# Appendix: Depth–size trade-off in a 32-bit Brent–Kung adder

## Problem

An adder takes two operands of $n=2^k=32$ bits, so that $k=5$. Bit 1 is the least significant, and the carry-in is zero. The operand bits $a_j$ and $b_j$ supply a pair $x_j=(g_j,p_j)$ with $g_j=a_jb_j$ and $p_j=a_j\oplus b_j$. Juxtaposition of bits denotes AND, $\vee$ denotes OR, and $\oplus$ denotes exclusive OR. Position $j$ turns an incoming carry $c$ into $g_j\vee p_jc$. Two adjacent groups of positions therefore combine according to

$$
(g,p)\circ(g',p')=(g'\vee p'g,\;pp'),
$$

with the less significant group on the left. Both bracketings of three pairs give $(g''\vee p''g'\vee p''p'g,\;pp'p'')$, so the operation is associative. The carry out of bit $j$ is the first component of the prefix

$$
y_j=x_1\circ x_2\circ\cdots\circ x_j ,\qquad 1\le j\le n,
$$

and $y_n$ contains the carry-out of the adder.

A *prefix circuit* is an acyclic network of two-input cells, each applying $\circ$ to its left and right operands, that delivers all $n$ prefixes for every associative choice of $\circ$. Fan-out is unrestricted. The *size* $s$ is the number of cells. The *depth* of a node is the largest number of cells on a path from an input to that node, the node's own cell included. Write $D(j)$ for the depth of $y_j$, $d_n=D(n)$ for the depth of the last output, and $d=\max_j D(j)$ for the depth of the circuit.

The Brent–Kung circuit is built in two stages. The first forms the products $B_m(j)$ of the $2^m$ consecutive inputs ending at $j$, for every $j\le n$ that is a multiple of $2^m$:

$$
B_0(j)=x_j,\qquad B_m(j)=B_{m-1}(j-2^{m-1})\circ B_{m-1}(j),\quad 1\le m\le k. \tag{1}
$$

This stage supplies the prefixes $y_{2^m}=B_m(2^m)$. The second stage forms every other prefix as

$$
y_j=y_{j-2^m}\circ B_m(j), \tag{2}
$$

where $2^m$ is the largest power of two that divides $j$.

In the model used here, every cell has an assumed delay $\tau=20$ ps, independent of its load, and consumes an assumed energy $E_0=1.5$ fJ per addition. All inputs arrive at time zero, and wires contribute neither delay nor energy. The gates that form the $x_j$ and the sum bits are not counted. The energy, the delay and the carry-out time of the model prefix circuit are then

$$
E=sE_0,\qquad t=d\,\tau,\qquad t_n=d_n\tau .
$$

**(a)** Prove Snir's inequality, $s+d\ge 2n-2$, for any prefix circuit with $n\ge2$ inputs.

**(b)** Find the size, depth, energy and delay of the Brent–Kung circuit, and the amount by which $s+d$ exceeds the bound.

**(c)** Find the least energy of a prefix circuit whose carry-out is ready by $t_*=110$ ps.

**(d)** Find the least energy of a prefix circuit whose delay $t$ does not exceed that of the Brent–Kung circuit, and construct a circuit that attains it.

## Solution

### (a) The inequality

Since the circuit must work for every associative operation, we may take the inputs to be $n$ distinct letters and $\circ$ to be the concatenation of words. Each node then carries a nonempty word. A cell joins the words of its two operands, so by induction through the network, the number of times the letter $x_i$ occurs at a node equals the number of paths from input $i$ to that node.

*Cells needed for the last output.* The word $y_n$ contains every letter once, so one and only one path leads from each input to $y_n$. Every cell upstream of $y_n$ is reached from some input. If such a cell had two paths to $y_n$, that input would have two as well. The output $y_n$ and all nodes upstream of it therefore form a binary tree $T$ whose leaves are the $n$ inputs.

If $T$ contains $r$ cells, it has $n+r$ nodes and $2r$ edges. A tree has one edge fewer than it has nodes, so $2r=n+r-1$ and $r=n-1$.

*Cells needed for the other outputs.* The words $y_2,\dots,y_n$ are distinct and each has more than one letter, so they are produced by $n-1$ distinct cells. Each of these words contains $x_1$. An output cell that belongs to $T$ must therefore lie on the path from $x_1$ to $y_n$. If that path has $\ell$ cells, at most $\ell$ of the output cells belong to $T$, and at least $n-1-\ell$ lie outside it.

Adding the cells inside and outside $T$ gives

$$
s\ge(n-1)+(n-1-\ell)=2n-2-\ell .
$$

The definition of depth implies $\ell\le d_n\le d$, and hence

$$
\boxed{\,s+d\;\ge\;s+d_n\;\ge\;2n-2\,}. \tag{3}
$$

The serial chain $y_j=y_{j-1}\circ x_j$ has $s=d=n-1$, so equality is attained for every $n$. For $n=32$ the bound is $2n-2=62$. In terms of the model's energy and times, Eq. (3) reads

$$
\frac{E}{E_0}+\frac{t}{\tau}\;\ge\;\frac{E}{E_0}+\frac{t_n}{\tau}\;\ge\;2n-2 . \tag{4}
$$

### (b) The Brent–Kung circuit

Level $m$ of Eq. (1) contains $n/2^m$ cells, so the first stage has $\sum_{m=1}^{k}n/2^m=n-1$ cells. It supplies the $k+1$ prefixes $y_1,y_2,y_4,\dots,y_n$. Each of the remaining $n-k-1$ prefixes takes one cell of Eq. (2). Thus

$$
s_{\mathrm{BK}}=2n-2-k=57. \tag{5}
$$

The block $B_m(j)$ has depth $m$. With $w(j)$ the number of ones in the binary expansion of $j$, the depth of an output is

$$
D(j)=\lfloor\log_2 j\rfloor+w(j)-1 . \tag{6}
$$

We prove this by induction on $w$. For $w=1$, the output is a block $B_m(2^m)$ of depth $m$, as Eq. (6) states. For $w>1$, subtracting $2^m$ in Eq. (2) removes the lowest one of $j$ and leaves the leading one in place. The left operand then has depth at least $\lfloor\log_2 j\rfloor>m$ and is the deeper of the two. Hence $D(j)=D(j-2^m)+1$, which completes the induction.

Among the indices $j<n$, both $\lfloor\log_2 j\rfloor$ and $w(j)$ reach their largest values at $j=n-1$, where $D=2k-2$. The last output has $D(n)=k$. For $k\ge2$ it follows that

$$
d_{\mathrm{BK}}=2k-2=8,\qquad d_{n,\mathrm{BK}}=k=5.
$$

The energy and the delay are

$$
E_{\mathrm{BK}}=57\times1.5\ \text{fJ}=85.5\ \text{fJ},\qquad
t_{\mathrm{BK}}=8\times20\ \text{ps}=160\ \text{ps},
$$

and the carry-out is ready after $k\tau=100$ ps. The sum $s_{\mathrm{BK}}+d_{\mathrm{BK}}=65$ exceeds the bound by $k-2=3$.

### (c) Least energy for a given carry-out time

Depth is an integer, so the deadline requires

$$
d_n\le\left\lfloor\frac{t_*}{\tau}\right\rfloor
=\left\lfloor\frac{110\ \text{ps}}{20\ \text{ps}}\right\rfloor=5.
$$

Equation (3) then gives $s\ge57$, or

$$
E\ge57\times1.5\ \text{fJ}=85.5\ \text{fJ}.
$$

The Brent–Kung circuit meets the deadline and has this energy, so it is a minimum-energy solution. Indeed, Eq. (5) shows that it satisfies $s+d_n=2n-2$ for every $k$. Its excess in part (b) equals $d-d_n$, the amount by which $y_{n-1}$ is deeper than $y_n$.

### (d) Least energy for a given overall delay

For $t\le t_{\mathrm{BK}}$, Eq. (4) requires

$$
E\ge\left(62-\frac{160\ \text{ps}}{20\ \text{ps}}\right)\times1.5\ \text{fJ}=81\ \text{fJ}, \tag{7}
$$

which corresponds to 54 cells.

To attain this value, choose an integer $q$ with $0\le q\le k-1$. By Eqs. (1) and (2), the $k-q$ cells $B_m(n)$ with $m>q$ feed no output other than $y_n$. Remove them and insert the single cell

$$
y_n=y_{n-2^q}\circ B_q(n).
$$

The index $n-2^q$ has $k-q$ ones, the leading one having weight $2^{k-1}$. By Eq. (6), the left operand has depth $2k-2-q$, which is at least the depth $q$ of the right operand. All other outputs are unchanged, so the new circuit has

$$
s=2n-1-2k+q,\qquad d_n=2k-1-q,\qquad d=\max(2k-2,\;2k-1-q). \tag{8}
$$

Every member of this family satisfies $s+d_n=2n-2$ and thus has the least size possible for its carry-out depth. The choice $q=k-1$ reproduces the Brent–Kung circuit. For $n=32$, Eq. (8) gives the following values.

| $q$ | $s$ | $d_n$ | $d$ | $s+d$ | $E$ (fJ) | $t_n$ (ps) | $t$ (ps) |
|---|---|---|---|---|---|---|---|
| 4 | 57 | 5 | 8 | 65 | 85.5 | 100 | 160 |
| 3 | 56 | 6 | 8 | 64 | 84 | 120 | 160 |
| 2 | 55 | 7 | 8 | 63 | 82.5 | 140 | 160 |
| 1 | 54 | 8 | 8 | 62 | 81 | 160 | 160 |
| 0 | 53 | 9 | 9 | 62 | 79.5 | 180 | 180 |

The circuit with $q=1$ forms $y_{32}=y_{30}\circ(x_{31}\circ x_{32})$. It keeps the delay of 160 ps and attains the bound (7), so the least energy in the model is **81 fJ**. Relative to the Brent–Kung circuit it saves $(k-2)E_0=4.50$ fJ, or 5.26 %, while its carry-out time rises from 100 ps to 160 ps.

All five circuits of Eq. (8), from $q=4$ on the left to $q=0$ on the right, lie on the straight bound of Eq. (4) when energy is plotted against carry-out time for $n=32$, $\tau=20$ ps and $E_0=1.5$ fJ: each added cell delay saves one cell's energy. Because depth is an integer, the bound for a deadline between these points is the staircase above the line. It gives the 85.5 fJ of part (c) at $t_*$ and steps down to the 81 fJ of part (d) at $t_{\mathrm{BK}}$.

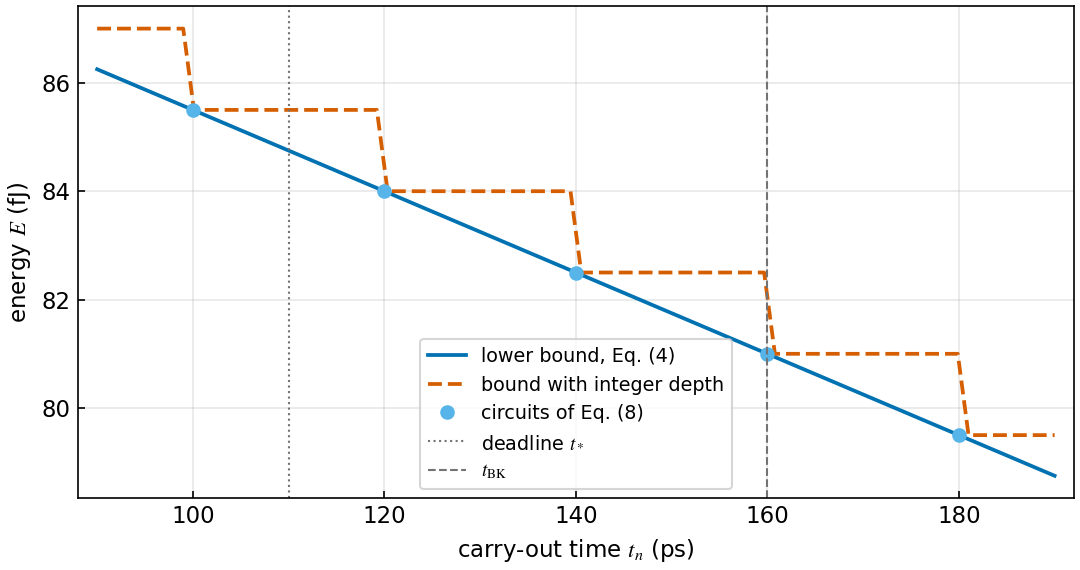

